\section*{Predicting indium uptake in an InGaN sidewall shell}

A thin In$_x$Ga$_{1-x}$N shell grows coherently on the m-plane sidewalls of a GaN nanowire. Strain makes each exchange of Ga for In cost extra energy. How does the indium content respond when the facet, the axial constraint, the core or the temperature is changed? Cover the text after each \textbf{Predict} and commit to a sign before reading on.

\subsection*{The penalty on the sidewall}

Take axis 1 along $a$, axis 2 along the facet normal and axis 3 along $c$. The core is rigid, the facet is flat and far from edges, and strains are measured from the stress-free shell, with tension positive. All shear strains vanish. Linear elasticity gives the energy per unit volume
\begin{equation}
u=\tfrac12 C_{11}(e_1^2+e_2^2)+\tfrac12 C_{33}e_3^2+C_{12}e_1e_2+C_{13}(e_1+e_2)e_3 .
\end{equation}

\textbf{Predict.} The core fixes $e_1$ and $e_3$. What fixes $e_2$?

The outer face carries no traction, so $\partial u/\partial e_2=0$ and $e_2=-(C_{12}e_1+C_{13}e_3)/C_{11}$. Substitution gives
\begin{equation}
u_m=\tfrac12\left(Ae_1^2+Be_3^2+2De_1e_3\right),
\end{equation}
\begin{equation}
A=C_{11}-\frac{C_{12}^2}{C_{11}},\quad
B=C_{33}-\frac{C_{13}^2}{C_{11}},\quad
D=C_{13}\left(1-\frac{C_{12}}{C_{11}}\right).
\end{equation}

Let the misfit be linear in composition: $e_1=-\eta_a x$ and $e_3=-\eta_c x$. Keep the stiffnesses and the volume per cation $\Omega$ independent of $x$. A shell of $N$ cations stores $N\Omega u_m(x)$, with $x=N_{\rm In}/N$. Exchanging one Ga for one In at fixed $N$ therefore costs
\begin{equation}
\Omega\frac{du_m}{dx}=M_m x,\qquad
M_m=\Omega\left(A\eta_a^2+B\eta_c^2+2D\eta_a\eta_c\right).
\end{equation}

The model shell uses the compiled GaN values $C_{11}=390$~GPa and $C_{33}=398$~GPa (Oses 2018). The other parameters are assumed: $C_{12}=140$~GPa, $C_{13}=100$~GPa, $\eta_a=0.11$, $\eta_c=0.10$ and $\Omega=23$~\AA$^3$. They give $M_m=1.33$~eV.

\subsection*{From penalty to composition}

Let the shell mix ideally and reach exchange equilibrium with the vapour. Write $q$ for the ratio $x/(1-x)$ that the same vapour would produce in a strain-free shell. Then
\begin{equation}
\ln\frac{x}{1-x}+\frac{Mx}{k_BT}=\ln q .
\end{equation}
For $M>0$ the left side rises steadily with $x$, so there is one solution. Differentiating at fixed $q$ and $T$ gives
\begin{equation}
\frac{dx}{dM}=-\frac{x^2(1-x)}{k_BT+Mx(1-x)}<0 .
\end{equation}
A larger penalty lowers the indium content.

\textbf{Predict.} If $M$ doubles, does $x$ halve?

It falls by less than half. As $x$ drops, $\ln[x/(1-x)]$ drops too, so the equilibrium condition requires the product $Mx$ to grow. Thus $x$ falls by a smaller factor than $M$ rises. Conversely, when $M$ falls, $x$ rises by a smaller factor than $M$ falls.

The reference case has $T=1000$~K and an assumed $q=1$. Its solution is $x=0.126$.

\subsection*{Change 1: use a c-plane facet}

Move the layer to a wide c-plane GaN surface, keeping $T$ and $q$.

\textbf{Predict.} Does the indium content rise or fall?

Both in-plane strains are now $-\eta_a x$, and the layer relaxes along $c$. Start with equal misfits, $\eta_c=\eta_a=\eta$, and compare $2u/(\eta x)^2$. Before the normal relaxes, this quantity is $2C_{11}+2C_{12}=1060$~GPa on the c-plane and $C_{11}+C_{33}+2C_{13}=988$~GPa on the m-plane. Relaxation then removes $4C_{13}^2/C_{33}=101$~GPa on the c-plane and $(C_{12}+C_{13})^2/C_{11}=148$~GPa on the m-plane. The m-plane starts lower and recovers more. Its smaller axial misfit, $\eta_c<\eta_a$, lowers its energy again, because $B$ and $D$ are positive. The c-plane must take less indium.

Now calculate. Setting the normal stress to zero gives $e_3=2C_{13}\eta_a x/C_{33}$, and the penalty is $M_c x$ with
\begin{equation}
M_c=2\Omega\left(C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}\right)\eta_a^2 .
\end{equation}
This gives $M_c=1.67$~eV, which is $1.26$ times $M_m$. The composition falls from $0.126$ to $0.109$. The ratio of compositions, $1.16$, is smaller than the ratio of penalties, as predicted.

\subsection*{Change 2: let the shell slip along the wire}

Return to the sidewall. Keep the constraint along $a$, but let the shell slide freely along $c$, with no energy cost for the sliding.

\textbf{Predict.} The penalty falls. Does $e_3$ stop at zero?

It passes zero. The shell is compressed along $a$, and $D>0$ makes it expand along $c$ beyond its stress-free length. Setting $\partial u_m/\partial e_3=0$ gives
\begin{equation}
e_3=-\frac{D}{B}e_1=+\frac{D}{B}\eta_a x,\qquad
M_s=\Omega\left(A-\frac{D^2}{B}\right)\eta_a^2 .
\end{equation}
Holding $e_3$ at zero would leave a slope of $0.590$~eV. Free sliding reduces it to $M_s=0.571$~eV. The composition rises from $0.126$ to $0.205$, with an axial strain of $+0.388$\%. The content grows by a factor $1.63$, while the slope falls by a factor $2.32$.

The equilibrium curve falls less steeply than the inverse proportion $x\propto 1/M$, which is drawn to meet it at the sidewall value $M_m$. Both show the indium content against the penalty slope $M$, with $T=1000$~K and $q=1$ held fixed. The equilibrium content therefore lies below the inverse proportion for the sliding shell at $M_s$ and above it for the c-plane layer at $M_c$.

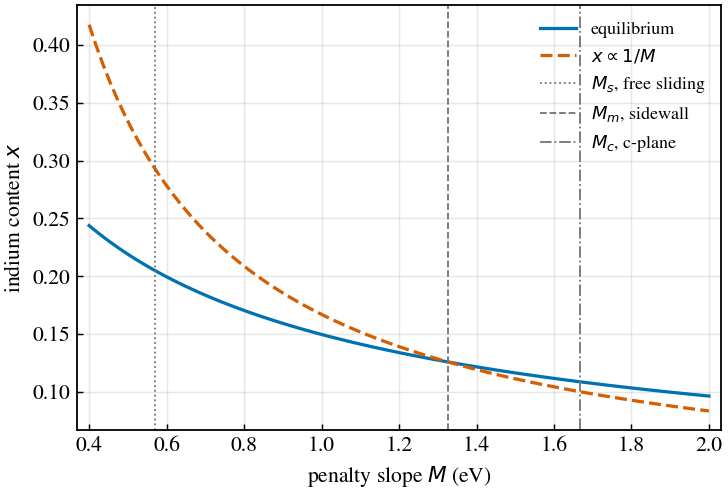

\subsection*{Change 3: put indium in the core}

Restore the axial constraint and replace the core by rigid In$_y$Ga$_{1-y}$N with $y=0.05$. Both misfit strains now scale with $x-y$, so the penalty becomes $M_m(x-y)$.

\textbf{Predict.} Does the shell gain the full $0.05$ in $x$?

The core lowers the penalty by $M_m y$, here $0.0664$~eV, at every $x$. Mixing resists the resulting rise. Differentiating the equilibrium condition with the new penalty gives
\begin{equation}
\frac{dx}{dy}=\frac{M_m x(1-x)}{k_BT+M_m x(1-x)} .
\end{equation}
This lies between 0 and 1, so the shell gains less than the core. At the reference case the derivative is $0.629$. The full solution is $x=0.158$, a gain of $0.0326$.

\textbf{Predict.} Which core would remove the penalty altogether?

The penalty vanishes at $x=y$, where equilibrium requires $x/(1-x)=q$. The core must therefore have $y=q/(1+q)=0.500$.

\subsection*{Change 4: heat the shell}

Return to the GaN core and raise the temperature to $1100$~K. Hold $q$, the stiffnesses, the misfits and $\Omega$ fixed, so that the change isolates the thermal weight of the strain energy.

\textbf{Predict.} Give the sign and an upper bound on the size.

Only the ratio $M_m/T$ enters the equilibrium condition, so heating acts like a smaller penalty. Indium rises, but by a smaller factor than $T$. The temperature ratio is $1.10$. The composition reaches $0.134$, a rise by a factor $1.06$.

\subsection*{Check your reasoning}

\textbf{Predict.} On the original sidewall, suppose $\eta_c$ alone increases. What happens to $x$?

The slope responds as
\begin{equation}
\frac{\partial M_m}{\partial\eta_c}=2\Omega(B\eta_c+D\eta_a)>0 .
\end{equation}
The penalty rises and the indium content falls. The term in $D$ shows that compression along $a$ makes added compression along $c$ more costly.